## Appendix: Cumulant spectral function of the Fröhlich electron

**Model and conventions.** One electron occupies an otherwise empty parabolic band of mass $m$ and couples to one dispersionless longitudinal optical mode $\omega_{LO}$. Energies are measured from the bare band minimum, so $E_k=\hbar^2k^2/2m$. The coupling is

$$|g_q|^2=\frac{4\pi\alpha\,(\hbar\omega_{LO})^2}{Vq^2}\sqrt{\frac{\hbar}{2m\omega_{LO}}},\qquad
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{m}{2\hbar\omega_{LO}}}.$$

The retarded function is $G(E)=\hbar^{-1}\int_0^\infty dt\,e^{iEt/\hbar}G(t)$, and $A=-\mathrm{Im}\,G/\pi$ integrates to 1 over energy. Sought is $A$ at $k=0$ and $T=0$, with the cumulant of $G$ kept to first order in $|g_q|^2$.

The lowest-order self-energy at $k=0$, with $e=E/\hbar\omega_{LO}$ and $x=q\sqrt{\hbar/2m\omega_{LO}}$, is

$$\Sigma(E)=\frac{2\alpha\hbar\omega_{LO}}{\pi}\int_0^\infty\frac{dx}{e-1-x^2+i0}=-\frac{\alpha\hbar\omega_{LO}}{\sqrt{1-e-i0}}.$$

For $e>1$ this gives $\mathrm{Im}\,\Sigma=-\alpha\hbar\omega_{LO}/\sqrt{e-1}$; for $e<1$ it is real.

### Wrong attempt: closing with the Dyson equation

*The following answer is wrong.* Insert $\Sigma$ into

$$G(E)=\frac{1}{E-\Sigma(E)}$$

and linearise about the bare energy. Since $\Sigma(0)=-\alpha\hbar\omega_{LO}$ and $\Sigma'(0)=-\alpha/2$, the peak has

$$E_D=-\frac{\alpha\hbar\omega_{LO}}{1+\alpha/2},\qquad Z_D=\frac1{1+\alpha/2}.$$

The continuum begins where $\mathrm{Im}\,\Sigma$ sets in, at $E=\hbar\omega_{LO}$. The attempt therefore places the satellite at a distance $\hbar\omega_{LO}+|E_D|$ above the peak.

### The symptom

Let $E_P(q)$ be the lowest energy of the dressed electron at momentum $\hbar q$, continuous at $q=0$. In an infinite crystal, a dressed electron of momentum $-\hbar q$ and a distant phonon of momentum $\hbar q$ have total momentum zero and energy $E_P(q)+\hbar\omega_{LO}$. As $q\to0$ this tends to $E_P(0)+\hbar\omega_{LO}$. One-phonon states thus reach down to one phonon energy above the peak, where the wrong answer has no spectral weight.

### The faulty line

The fault is $G=1/(E-\Sigma)$ with the lowest-order $\Sigma$. Restrict the Hamiltonian to states with zero or one phonon and eliminate the latter. The zero-phonon element of the resolvent is then

$$\frac{1}{E-\sum_q|g_q|^2/(E-E_q-\hbar\omega_{LO})},$$

which is the same expression. The line forbids a second phonon. Once one phonon is present, the electron cannot be dressed by another, so the threshold stays tied to the bare band edge.

Dropping the linearisation does not cure this. The pole then obeys $e\sqrt{1-e}=-\alpha$, whose root is negative for $\alpha>0$, and the continuum still starts at $e=1$.

### Mended derivation

Write $G(t)=-i\theta(t)\,e^{-iE_kt/\hbar+C(t)}$ and match the term of first order in $|g_q|^2$. With $\hbar w_q=E_{k+q}+\hbar\omega_{LO}-E_k$,

$$C(t)=-\sum_q\frac{|g_q|^2}{\hbar^2}\int_0^t dt_1\int_0^{t_1}dt_2\,e^{-iw_q(t_1-t_2)}
=\int dw\,\beta(w)\,\frac{e^{-iwt}+iwt-1}{w^2},$$

$$\beta(w)=\sum_q\frac{|g_q|^2}{\hbar^2}\,\delta(w-w_q)=\frac{|\mathrm{Im}\,\Sigma(E_k+\hbar w)|}{\pi\hbar}.$$

The exponential contains terms with every number of phonons. A check is the oscillator $H/\hbar\omega_{LO}=b^\dagger b+\sqrt S\,(b+b^\dagger)$, which omits recoil. Completing the square gives levels $n-S$, and the lowest has weight $e^{-S}$ in the phonon vacuum. Here $\beta=S\omega_{LO}^2\,\delta(w-\omega_{LO})$, so $C=S(e^{-i\omega_{LO}t}+i\omega_{LO}t-1)$ reproduces both.

For the Fröhlich electron at $k=0$, set $u=w/\omega_{LO}$. Then $\beta=\alpha\omega_{LO}/(\pi\sqrt{u-1})$ for $u>1$ and zero otherwise. Substituting $u=1+y^2$,

$$\int\frac{\beta}{w}\,dw=\frac{\alpha\omega_{LO}}{\pi}\int_0^\infty\frac{2\,dy}{1+y^2}=\alpha\omega_{LO},\qquad
\int\frac{\beta}{w^2}\,dw=\frac{\alpha}{\pi}\int_0^\infty\frac{2\,dy}{(1+y^2)^2}=\frac{\alpha}{2}.$$

The first integral multiplies $it$ and shifts the peak; the second sets its weight:

$$E_C=-\alpha\hbar\omega_{LO},\qquad Z_C=e^{-\alpha/2}.$$

Expanding the remaining factor $\exp\left(\int dw\,\beta e^{-iwt}/w^2\right)$ gives the satellites. The $n$-th is an $n$-fold convolution of functions that start at $w=\omega_{LO}$. It therefore starts at $E_C+n\hbar\omega_{LO}$, with weight $e^{-\alpha/2}(\alpha/2)^n/n!$. The first onset lies one phonon energy above the peak, which removes the symptom.

**Weak-coupling transport.** Now let $T>0$ and keep temperature and chemical potential fixed, for electrons dilute enough that the one-electron $\Sigma$ applies. The Kubo bubble, without vertex corrections, is

$$\sigma=\frac{2\pi\hbar e^2}{V}\sum_k v_k^2\int dE\left(-\frac{\partial f}{\partial E}\right)A_k(E)^2,$$

where $v_k$ is the velocity along the field and $f$ the Fermi function. By Parseval's theorem, $\int A_k^2\,dE=(\pi\hbar)^{-1}\int_0^\infty e^{2\mathrm{Re}\,C}dt$. Phonon absorption makes $\beta(0)$ nonzero. At fixed $\alpha t$ and $\alpha\to0$, with $\beta$ continuous at $w=0$,

$$\mathrm{Re}\,C(t)=-\int dw\,\beta(w)\frac{1-\cos wt}{w^2}\;\to\;-\pi\beta(0)\,t .$$

Hence $\int A_k^2\,dE\to\tau_k/(\pi\hbar)$ with $\tau_k=\hbar/(2|\mathrm{Im}\,\Sigma(E_k)|)$, while $A_k^2$ concentrates at $E_k$. The leading conductivity is

$$\sigma\to\frac{2e^2}{V}\sum_k v_k^2\,\tau_k\left(-\frac{\partial f}{\partial E}\right)_{E_k},$$

the self-energy relaxation time approximation (SERTA).

### Size of the error for a SrTiO₃-like conduction band

The compiled dielectric constants of SrTiO₃ are $\varepsilon_s=$ 310 (room temperature; Hong 2013) and $\varepsilon_\infty=$ 5.2 (temperature not stated; Pishtshev 2010). They enter the zero-temperature model unchanged. The single mode energy of 100 meV and the band mass of 1 free-electron mass are assumed, so the results belong to this model. They give $\alpha=$ 2.21.

| Quantity at $k=0$, $T=0$ | Dyson–Migdal (wrong) | Cumulant |
|---|---:|---:|
| Peak energy (meV) | −105 | −221 |
| Peak weight | 0.476 | 0.332 |
| First satellite onset (meV) | 100 | −121 |
| Onset minus peak (meV) | 205 | 100 |

The wrong weight is too large by a factor of 1.43, and the satellite onset is too high by 221 meV. With the unlinearised Dyson pole, the distance from peak to onset would be 242 meV, still larger than one phonon energy.

The plot below shows the peak energy and the first satellite onset at $k=0$ and $T=0$ against $\alpha$, in units of $\hbar\omega_{LO}$, with the Dyson pole linearised as in the table and a vertical line at the model's $\alpha=$ 2.21. The cumulant peak and onset fall together, always one phonon energy apart. The Dyson onset stays fixed while its peak falls, so the spurious extra distance grows with $\alpha$.

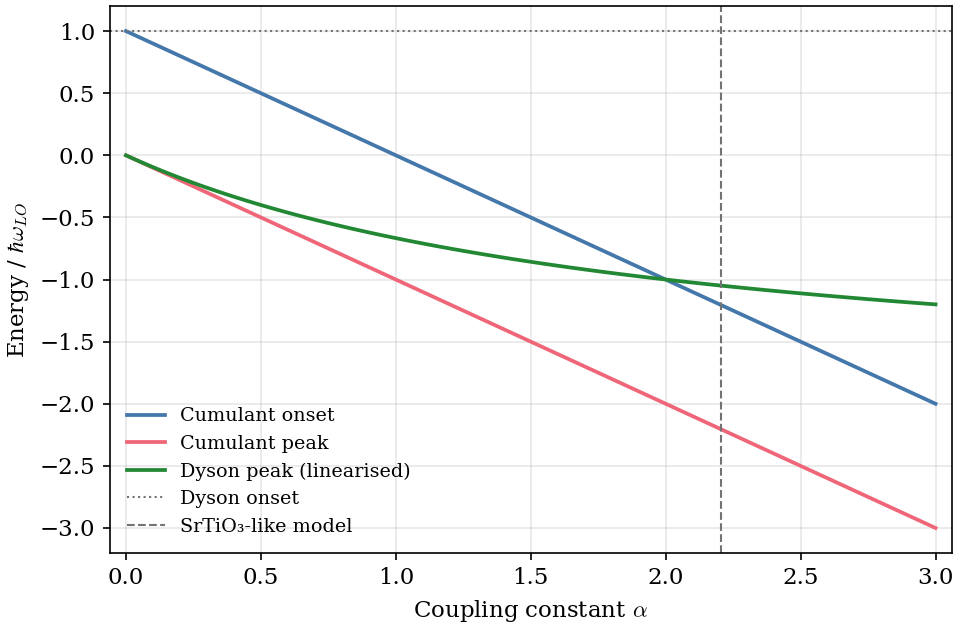

At small $\alpha$ the two weights agree through first order and differ by $\alpha^2/8$ at second order. Agreement at first order therefore cannot expose the slip; the satellite spacing does.